Ardell cell model of Ostwald ripening: cut-off radius and rate constant

STATEMENT

Spheres of radius R grow or dissolve according to

dR/dt = (α/R)(1 + βu)(1/R* − 1/R), u = R/R*.

R*(t) is the critical radius, at which a sphere neither grows nor dissolves. α > 0 (length³/time) and β > 0 are constants. In the self-similar state the largest scaled radius is

u_m = [S − 1 + β]/β, S = (β² + β + 1)^(1/2),

and the critical radius obeys

R*³(t) = R*³(0) + Kt, K = 3α(u_m − 1)(1 + βu_m)/u_m³.

Limits: for β → 0, u_m → 3/2 and K → 4α/9 (Lifshitz–Slyozov–Wagner, LSW). For β → ∞, u_m → 2 and K/(αβ) → 3/4, and the size distribution takes Wagner's shape for interface control.

If the diffusion field ends halfway to the nearest neighbour, β depends on the volume fraction φ alone, and β ∝ φ^(1/3) as φ → 0.

ORIGIN OF THE GROWTH LAW AND OF β

The model system is a silicon-rich oxide layer of a memory stack, with silicon spheres in the oxide. The layer is treated as a three-dimensional medium with one diffusing solute of diffusivity D.

At the sphere the solute concentration is c_e(1 + λ/R), with capillary length λ. At the distance ℓ from its surface it is c_e(1 + λ/R*), which defines R*. The steady radial solution between R and R + ℓ has the form constant + constant/r. The inward flux at the sphere is therefore

D c_e λ(1/R* − 1/R)(1/R)(1 + R/ℓ).

Divide by the concentration difference between sphere and matrix, taken as the constant c_p − c_e. This is the stated law, with α = D c_e λ/(c_p − c_e) and β = R*/ℓ.

To find ℓ, give all spheres the radius R* and place their centres at random, subject to no centre lying closer than 2R* to the chosen one. With n centres per volume, φ = 4πnR*³/3. The probability that the nearest centre lies beyond x is exp[−φ(x³/R*³ − 8)] for x > 2R*. Its integral from 2R* to ∞ is the mean surface gap, and ℓ is half of that gap. Substituting y = φx³/R*³ gives

β = 6φ^(1/3)/[e^(8φ) Γ(1/3, 8φ)], Γ(1/3, z) = ∫ from z to ∞ of y^(−2/3) e^(−y) dy.

For constant φ, β is constant. As φ → 0, β/φ^(1/3) → 6/Γ(1/3). At finite φ the local exponent is

p = d ln β/d ln φ = 1/3 − 8φ + β/3.

FIRST DERIVATION: THE SIZE DISTRIBUTION

Write g(u) = (u − 1)(1 + βu). The growth law becomes dR³/dt = 3α g(u). Let dR*³/dt = K > 0 be constant, ν = 3α/K and τ = ln[R*³/R*³(0)]. Then

d(u³)/dτ = νg(u) − u³,

so u decreases at the rate v(u) = [u³ − νg(u)]/(3u²).

Constant total sphere volume requires the number of spheres per unit u to be proportional to e^(−τ)F(u), with ∫F du = 1. Conservation of number between dissolution events then reads

(vF)′ = −F.

Let F be positive for 0 < u < a and zero beyond a finite a. No sphere crosses a, so vF vanishes there. Since vF decreases with u, it is positive below a, and so is v. Integration gives

vF = exp[−∫ from 0 to u of ds/v(s)].

This can vanish at a only if the integral diverges, hence v(a) = 0.

If this zero is simple, with v ≈ s(a − u), then F behaves as (a − u)^(1/s − 1). Extended by zero beyond a, such a finite power lacks a continuous derivative of some order. Require F to have continuous derivatives of every order. The zero must then be multiple. The three roots of u³ − νg(u) have the product −ν < 0, so a triple positive root is impossible and

u³ − νg(u) = (u − a)²(u + b), b > 0.

Comparing coefficients:

νβ = 2a − b
ν(1 − β) = 2ab − a²
ν = a²b

The first two lines add up to the third, which gives b = a(2 − a)/(a − 1)². Inserting b into β = (2a − b)/(a²b) gives

β = (2a − 3)/[a(2 − a)], or βa² + 2(1 − β)a − 3 = 0.

The roots of this quadratic have a negative product, so one is positive: a = [S − 1 + β]/β = u_m. Because b > 0 and β > 0, it lies between 3/2 and 2. Finally K = 3α/ν, and ν = a³/g(a) because v(a) = 0. This is the stated K.

The double zero does satisfy the smoothness condition. With q = 3a(a + 2b)/(a + b)², the integral gives

F = {3u²/[(a − u)²(u + b)]} [a/(a − u)]^q [b/(u + b)]^(3 − q) exp{−3au/[(a + b)(a − u)]}.

The exponential makes every derivative vanish at a. For β → ∞, a → 2 and b → 0, and

F → 24u(2 − u)^(−5) exp[−3u/(2 − u)],

which is Wagner's shape.

Multiplying (vF)′ = −F by u³ and integrating gives ∫gF du = 0, or β⟨u²⟩ + (1 − β)⟨u⟩ = 1. Thus the mean radius equals R* for β = 0, while for φ = 0.1 it is 0.933 R*.

SECOND DERIVATION: THE FASTEST RELATIVE GROWTH

This route uses no distribution function. Divide the growth law for R³ by R³:

d ln R³/dt = (3α/R*³)h(u), h(u) = (u − 1)(1 + βu)/u³.

With dR*³/dt = K, the scaled radius of any sphere obeys

d ln u³/dt = [3α h(u) − K]/R*³.

Two conditions fix K.

1. The upper end of the size range follows the growth law and stays proportional to R*. Its scaled radius u_end is constant, so K = 3α h(u_end) ≤ 3α max h.

2. No sphere, whatever its size and even if added from outside, gains on R*. Then 3α h(u) − K ≤ 0 for every u, so K ≥ 3α max h.

Together they give K = 3α max h, and u_end is the place of the maximum.

Set w = 1/u. Then

h = w(1 − w)(w + β).

This is negative for w > 1, zero at w = 0 and w = 1, and positive between. Its derivative vanishes when

3w² − 2(1 − β)w − β = 0.

The two roots have the product −β/3, so one is positive:

w_m = (1 − β + S)/3.

It is the maximum. Since S² − (1 − β)² = 3β,

u_m = 1/w_m = 3/(1 − β + S) = (S − 1 + β)/β.

Inserting u_m into K = 3α h(u_m) completes the proof. The form with w_m stays regular at β = 0, where w_m = 2/3 and K = 4α/9. At fixed u > 1, h rises with β, so its maximum and K rise as well.

β is varied in the plot, which shows K/α, a function of β alone, together with its limits 4/9 and 3β/4 on logarithmic axes. The full result leaves the LSW value as β grows and approaches the line 3β/4 from above. The two limits cross at β = 0.593, where the full result lies clearly above both.

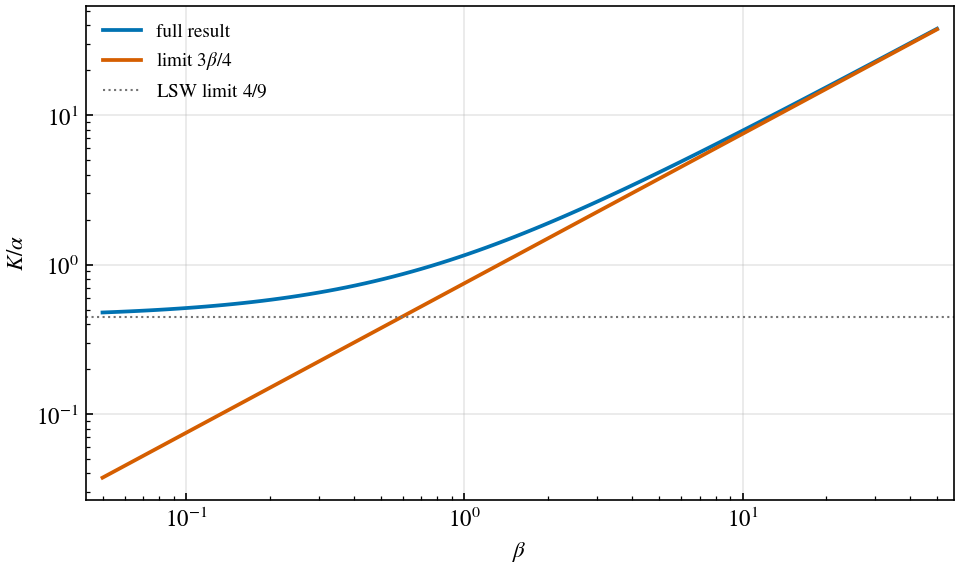

VALUES FOR THE MODEL LAYER

Take an assumed α = 0.001 nm³/s, the same for all φ, an assumed initial R* of 2 nm, and an anneal of 3600 s in the self-similar state.

φ = 0.1: β = 3.64, p = 0.745, u_m = 1.89, K/α = 3.11, final R* = 2.68 nm.

φ = 0.2: β = 6.24, p = 0.815, u_m = 1.93, K/α = 5.07, final R* = 2.97 nm.

φ = 0.4: β = 11.2, p = 0.876, u_m = 1.96, K/α = 8.80, final R* = 3.41 nm.

At all three fractions p exceeds 1/3, so the limiting law β ∝ φ^(1/3) does not describe the model there. At φ = 0.1 the rate constant is 7.00 times the LSW value for the same α.

WHAT EACH ROUTE ASSUMES

Both routes assume the stated growth law with constant α and β, and a self-similar state with constant K > 0. The relation between β and φ adds the cell premises: steady diffusion around spheres, a common cut-off distance ℓ, and equal spheres at random, non-overlapping distances from the chosen one.

The first route further assumes constant total sphere volume, conservation of number between dissolution events, a finite largest scaled radius, and a distribution with continuous derivatives of every order. The last condition selects the double root. The route also yields the distribution and the mean radius.

The second route assumes that the upper end of the size range keeps a constant ratio to R*, and that no sphere of any size gains on R*. The last condition selects the maximum of h. The route needs neither the volume balance nor the smoothness of the distribution, and it yields u_m and K without the distribution.